\section*{Electron temperature of an InAlN/GaN transistor from the slope of its luminescence}

\subsection*{Problem}

The electroluminescence of an InAlN/GaN transistor is recorded at two bias points, labelled 1 and 2. Let $\Phi(E)$ be the photon flux per unit photon energy $E$, after subtraction of the background and correction for transmission and detector response. Within the recorded window it is assumed to follow the model
\begin{equation}
\Phi(E)=\Phi_0\left(\frac{E}{\bar E}\right)^{p}\exp\left[-\beta\,(E-\bar E)\right],
\qquad \beta=\frac{1}{kT}.
\label{eq:model}
\end{equation}
This is the form $E^p\exp(-E/kT)$, normalised to the value $\Phi_0$ at the mean $\bar E$ of the sampled energies. Here $k$ is the Boltzmann constant and $T$ is the electron temperature, taken as uniform over the emitting region. The exponent is an assumed parameter, $p=1$ at both bias points, and the inferred quantities are those of this model. The sampled energies lie below the band gap of GaN, $3.44$~eV at room temperature (compiled value, Wing 2021), and the model contains no interband term.

The following readings were made up for this exercise. They are given in a common arbitrary unit at $n=7$ energies.

\begin{center}
\begin{tabular}{ccc}
\hline
$E_i$ (eV) & $\Phi$, spectrum 1 & $\Phi$, spectrum 2\\
\hline
$1.40$ & $1290$ & $321$\\
$1.60$ & $537$ & $113$\\
$1.80$ & $239$ & $36.3$\\
$2.00$ & $104$ & $11.6$\\
$2.20$ & $40.8$ & $4.03$\\
$2.40$ & $17.0$ & $1.27$\\
$2.60$ & $7.29$ & $0.392$\\
\hline
\end{tabular}
\end{center}

The energies are taken as free of error. The logarithms $y_i$ of the readings have independent Gaussian errors $\varepsilon_i$ of zero mean and standard deviation $\sigma=0.03$, rounding included. Two times to failure, also made up for the exercise, belong to the same bias points: $\tau_1=4.0 \times 10^{5}$~s and $\tau_2=5.0 \times 10^{6}$~s. Each $\ln\tau_j$ has a standard error $\sigma_\tau=0.10$, independent of all other errors. Errors are carried through nonlinear functions to first order, and $\pm$ denotes one standard error.

\begin{enumerate}
\item[(a)] Relate the apparent temperature $T_a$, read from the local logarithmic slope as if $p$ were zero, to $T$.
\item[(b)] Extend the relation to a straight-line fit over the window, and infer $T$ and $\Phi_0$ for both spectra.
\item[(c)] Carry the errors of the readings, of the exponent and of the calibration through to $T$.
\item[(d)] Find how well the spectra determine $p$ if it is left free, and what this does to the error of $T$.
\item[(e)] Assume the lifetime law $\tau=\tau_0\exp(E_d/kT)$, with the same $\tau_0$ and $E_d$ at both bias points. Infer these two parameters with their errors, and find how they change if $T_a$ is used for $T$.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) The local slope}

The logarithm of Eq.~\eqref{eq:model} is $\ln\Phi=\ln\Phi_0+p\ln(E/\bar E)-\beta(E-\bar E)$. Differentiation gives
\begin{equation}
\frac{1}{kT_a}\equiv-\frac{d\ln\Phi}{dE}=\frac{1}{kT}-\frac{p}{E}.
\label{eq:local}
\end{equation}
A positive, finite $T_a$ requires a falling spectrum, that is $E>pkT$. For $p\le 0$ this holds at every positive energy; for $p>0$ it holds above the maximum of the spectrum at $E=pkT$. Under this condition
\begin{equation}
T_a=\frac{T}{1-pkT/E},\qquad
T=\frac{T_a}{1+pkT_a/E},\qquad
\frac{T_a-T}{T}=\frac{pkT_a}{E}.
\label{eq:Ta}
\end{equation}
The last form shows that $T_a>T$ for positive $p$ and $T_a<T$ for negative $p$. A rising prefactor flattens the decay, and a pure exponential accounts for the flatter decay with a higher temperature.

\subsubsection*{(b) The fit over a window}

Let a bar denote the mean over the $n$ points, and define
\begin{equation}
d_i=E_i-\bar E,\qquad u_i=\ln\frac{E_i}{\bar E},\qquad S=\sum_i d_i^2 .
\end{equation}
Then $\sum_i d_i=0$, and the data obey
\begin{equation}
y_i=\ln\Phi_0+p\,u_i-\beta\,d_i+\varepsilon_i .
\label{eq:data}
\end{equation}
A straight line is fitted by minimising $\sum_i(y_i-a+\beta_a d_i)^2$ over $a$ and $\beta_a$. With hats marking estimates, the two normal equations give
\begin{equation}
\hat a=\bar y,\qquad \hat\beta_a=-\frac{1}{S}\sum_i d_i\,y_i .
\label{eq:line}
\end{equation}
Inserting Eq.~\eqref{eq:data} removes the constant term and leaves
\begin{equation}
\hat\beta_a=\beta-\frac{p}{E_*}-\frac{1}{S}\sum_i d_i\,\varepsilon_i,
\qquad
\frac{1}{E_*}\equiv\frac{1}{S}\sum_i d_i\,u_i .
\label{eq:window}
\end{equation}
Apart from the noise, this is Eq.~\eqref{eq:local} at an effective energy $E_*$, which is fixed by the sampled energies and is independent of $T$ and $p$. From here on $T_a$ means $1/(k\hat\beta_a)$, and Eq.~\eqref{eq:Ta} applies with $E=E_*$.

To locate $E_*$, write both sums over pairs of points:
\begin{equation}
\sum_i d_i u_i=\frac1n\sum_{i<j}(E_j-E_i)(u_j-u_i),\qquad
S=\frac1n\sum_{i<j}(E_j-E_i)^2 .
\end{equation}
Thus $1/E_*$ is a mean, with positive weights $(E_j-E_i)^2$, of the chord slopes $(u_j-u_i)/(E_j-E_i)$. By the mean value theorem each chord slope equals $1/E$ at an energy between $E_i$ and $E_j$, so $E_*$ lies inside the window.

For known $p$, the least-squares fit of the full model is the straight-line fit of $y_i-pu_i$. Equation~\eqref{eq:line} applied to these values yields
\begin{equation}
\hat\beta=\hat\beta_a+\frac{p}{E_*},\qquad
\ln\hat\Phi_0=\bar y-p\,\bar u .
\label{eq:inverse}
\end{equation}
The sampled energies give $\bar E=2.00$~eV, $S=1.12$~eV$^2$, $\bar u=-0.0207$ and $E_*=1.952$~eV. The correction to the slope is $p/E_*=0.512$~eV$^{-1}$ for both spectra. The results follow, with the errors derived in part (c); $\chi^2$ is the sum of the squared residuals divided by $\sigma^2$.

\begin{center}
\begin{tabular}{lcc}
\hline
 & spectrum 1 & spectrum 2\\
\hline
$\hat\beta_a$ (eV$^{-1}$) & $4.322\pm0.028$ & $5.589\pm0.028$\\
$T_a$ (K) & $2685\pm18$ & $2076\pm11$\\
$\hat\beta$ (eV$^{-1}$) & $4.834\pm0.028$ & $6.101\pm0.028$\\
$T$ (K) & $2401\pm14$ & $1902\pm9$\\
$\hat\Phi_0$ & $100.1\pm1.1$ & $11.98\pm0.14$\\
$(T_a-T)/T$ (\%) & $11.9$ & $9.2$\\
$\chi^2$ for $p=1$ & $4.6$ & $4.4$\\
\hline
\end{tabular}
\end{center}

The larger of the two values of $pkT$ is $0.207$~eV, which lies below the window, so the condition of part (a) is met at every point. With $\nu=n-2=5$ degrees of freedom, the $\chi^2$ distribution has mean $\nu$ and standard deviation $\sqrt{2\nu}$. Both fits lie within one standard deviation of that mean.

\subsubsection*{(c) Propagation of errors}

\emph{Readings.} The noise term in Eq.~\eqref{eq:window} is a sum of independent errors, with variance $\sigma^2\sum_i d_i^2/S^2=\sigma^2/S$. Adding the constant $p/E_*$ does not change it, so $\hat\beta_a$ and $\hat\beta$ share one standard error. Since $dT/d\beta=-kT^2$,
\begin{equation}
\sigma_\beta=\frac{\sigma}{\sqrt S},\qquad
\sigma_T=kT^2\sigma_\beta,\qquad
\sigma_{T_a}=kT_a^2\sigma_\beta .
\label{eq:stat}
\end{equation}
The relative error of $\hat\Phi_0$ is the error of $\bar y$, namely $\sigma/\sqrt n=1.1$\,\%. It is uncorrelated with the slope because $\sum_i d_i=0$.

Omitting the prefactor raises the temperature by $285$~K for spectrum 1 and by $174$~K for spectrum 2. These shifts are $20.2$ and $19.7$ times the respective $\sigma_T$. Averaging the $y_i$ over $N$ independent recordings divides $\sigma_\beta$ by $\sqrt N$ and leaves the offset $p/E_*$ unchanged.

\emph{Exponent and calibration.} If the analysis uses the exponent $p+\delta p$, Eq.~\eqref{eq:inverse} shifts $\hat\beta$ by $\delta p/E_*$. If a faulty response correction multiplies the readings by $\exp(g\,d_i)$, then $y_i$ gains $g\,d_i$, and Eq.~\eqref{eq:line} shifts $\hat\beta$ by $-g$. Together,
\begin{equation}
\delta T=kT^2\left(g-\frac{\delta p}{E_*}\right).
\label{eq:syst}
\end{equation}
Each contribution equals $\sigma_T$ in magnitude when $|\delta p|=E_*\sigma_\beta=0.055$ or $|g|=\sigma_\beta$, respectively. The value $g=\sigma_\beta$ corresponds to an error of $3.5$\,\% in the ratio of the responses at the two ends of the window. A tilt of this form is absorbed by the fitted slope and leaves $\chi^2$ unchanged.

The temperature $T$ inferred from each spectrum is compared with its apparent temperature $T_a$ in the figure, as a function of the assumed exponent $p$, with the readings held fixed and $g=0$. The two agree only at $p=0$, and $T$ falls steadily as $p$ rises. At $p=1$ it falls by $kT^2/E_*=254$~K per unit of $p$ for spectrum 1 and by $160$~K for spectrum 2, whereas the errors $\sigma_T$ from the readings are only $14$~K and $9$~K.

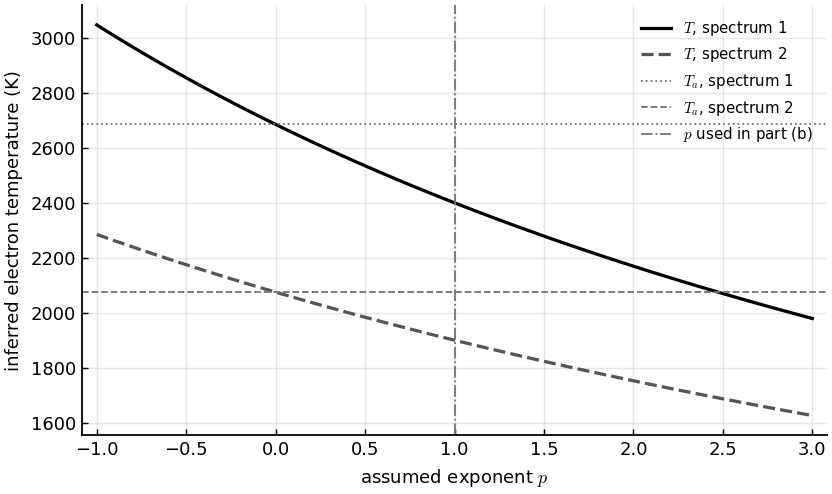

The exponent also depends on the spectral quantity that is plotted. With $\lambda=hc/E$, where $h$ is the Planck constant and $c$ the speed of light, the photon flux per unit wavelength is
\begin{equation}
\Phi_\lambda=\Phi\left|\frac{dE}{d\lambda}\right|=\frac{E^2}{hc}\,\Phi .
\end{equation}
The power per unit energy $E\Phi$, the photon flux $\Phi_\lambda$ and the power per unit wavelength $E\Phi_\lambda$ therefore have the exponents $p+1$, $p+2$ and $p+3$. Straight-line fits of their logarithms against $E$ would turn spectrum 1 into apparent temperatures of $3046$~K, $3520$~K and $4167$~K. With the matching exponent, Eq.~\eqref{eq:inverse} returns the same $T$ from each.

\subsubsection*{(d) The exponent as a free parameter}

Subtract from $u_i$ its own best straight line:
\begin{equation}
r_i=u_i-\bar u-\frac{d_i}{E_*},\qquad Q=\sum_i r_i^2 .
\end{equation}
The definition of $E_*$ gives $\sum_i r_i d_i=0$, and $\sum_i r_i=0$ as well. Equation~\eqref{eq:data} becomes
\begin{equation}
y_i=a-\beta_a d_i+p\,r_i+\varepsilon_i,\qquad
a=\ln\Phi_0+p\,\bar u,\qquad \beta_a=\beta-\frac{p}{E_*}.
\end{equation}
The three vectors with components $1$, $d_i$ and $r_i$ are mutually orthogonal. The normal equations therefore decouple, and the three estimates are uncorrelated. Equation~\eqref{eq:line} still holds, and in addition
\begin{equation}
\hat p=\frac1Q\sum_i r_i\,y_i,\qquad
\sigma_p=\frac{\sigma}{\sqrt Q},\qquad
\chi^2(p)=\chi^2_{\min}+\frac{(p-\hat p)^2}{\sigma_p^2},
\label{eq:pfree}
\end{equation}
where $\chi^2(p)$ is minimised over $a$ and $\beta_a$. The information on $p$ is thus carried by the departure $r_i$ of $\ln E$ from a straight line. Here $Q=0.00235$, so $\sigma_p=0.62$.

The estimate of $\beta$ is now $\hat\beta_a+\hat p/E_*$. Its variance is the sum of the variances of the two terms, and its correlation coefficient $\rho$ with $\hat p$ comes from the second term:
\begin{equation}
\sigma_{\beta,\mathrm{free}}^2=\sigma^2\left(\frac1S+\frac{1}{QE_*^2}\right),\qquad
\rho=\frac{\sigma_p}{E_*\,\sigma_{\beta,\mathrm{free}}}.
\label{eq:free}
\end{equation}
This gives $\sigma_{\beta,\mathrm{free}}=0.318$~eV$^{-1}$, which is $11.2$ times $\sigma_\beta$, and $\rho=0.996$.

\begin{center}
\begin{tabular}{lcc}
\hline
 & spectrum 1 & spectrum 2\\
\hline
$\hat p$ & $0.90\pm0.62$ & $1.30\pm0.62$\\
$T$ with $p$ free (K) & $2427\pm162$ & $1855\pm94$\\
$\chi^2_{\min}$ & $4.5$ & $4.2$\\
$\chi^2$ for $p=0$ & $6.6$ & $8.6$\\
\hline
\end{tabular}
\end{center}

Both values of $\hat p$ agree with the assumed exponent within one standard error. Yet the pure exponential also gives, for each spectrum, a $\chi^2$ within two standard deviations of the mean for five degrees of freedom. A logarithmic plot that is straight to this precision is therefore compatible with the temperature shifts found in part (c). The smaller errors of part (b) rest on the premise that $p$ is known.

\subsubsection*{(e) The lifetime parameters}

Write $\beta_j$ for the estimate $\hat\beta$ of part (b) at bias point $j$, and $\Delta\beta=\beta_2-\beta_1$. The assumed law $\ln\tau_j=\ln\tau_0+E_d\beta_j$ gives
\begin{equation}
E_d=\frac{\ln(\tau_2/\tau_1)}{\Delta\beta},\qquad
\tau_0=\tau_1\exp(-E_d\beta_1).
\label{eq:life}
\end{equation}
Varying the law at each bias point gives
\begin{equation}
\delta\ln\tau_0+\beta_j\,\delta E_d=w_j,\qquad
w_j\equiv\delta\ln\tau_j-E_d\,\delta\beta_j .
\end{equation}
The $w_j$ are independent, each with variance $s^2=\sigma_\tau^2+E_d^2\sigma_\beta^2$. The two equations have the solution $\delta E_d=(w_2-w_1)/\Delta\beta$ and $\delta\ln\tau_0=(\beta_2w_1-\beta_1w_2)/\Delta\beta$, so
\begin{equation}
\sigma_{E_d}=\frac{\sqrt2\,s}{|\Delta\beta|},\qquad
\sigma_{\ln\tau_0}=\frac{s\,\sqrt{\beta_1^2+\beta_2^2}}{|\Delta\beta|}.
\label{eq:lifeerr}
\end{equation}
With $\Delta\beta=1.267$~eV$^{-1}$ and $s=0.115$, the model has $E_d=(1.99\pm0.13)$~eV and $\tau_0=26$~s, with a standard error of $0.71$ in $\ln\tau_0$.

Both spectra have the same exponent and the same sampled energies, so the offset $p/E_*$ cancels in $\Delta\beta$. The apparent temperatures therefore give the same $E_d$, and a calibration tilt $g$ common to both spectra cancels in the same way. The offset passes into the prefactor of the lifetime law:
\begin{equation}
\tau=\tau_0\exp\left(\frac{E_d}{kT}\right)=\tau_{0a}\exp\left(\frac{E_d}{kT_a}\right),\qquad
\tau_{0a}=\tau_0\exp\left(\frac{pE_d}{E_*}\right).
\label{eq:prefactor}
\end{equation}
Here $\tau_{0a}=73$~s and $\tau_{0a}/\tau_0=2.78$. Within the assumed law, a lifetime predicted at a further bias point is the same in both descriptions, provided that its spectrum has the same $p$ and is sampled at the same energies. Combining $\tau_{0a}$ with the temperature $T$ overestimates the lifetime by the factor $2.78$, and combining $\tau_0$ with $T_a$ underestimates it by the same factor.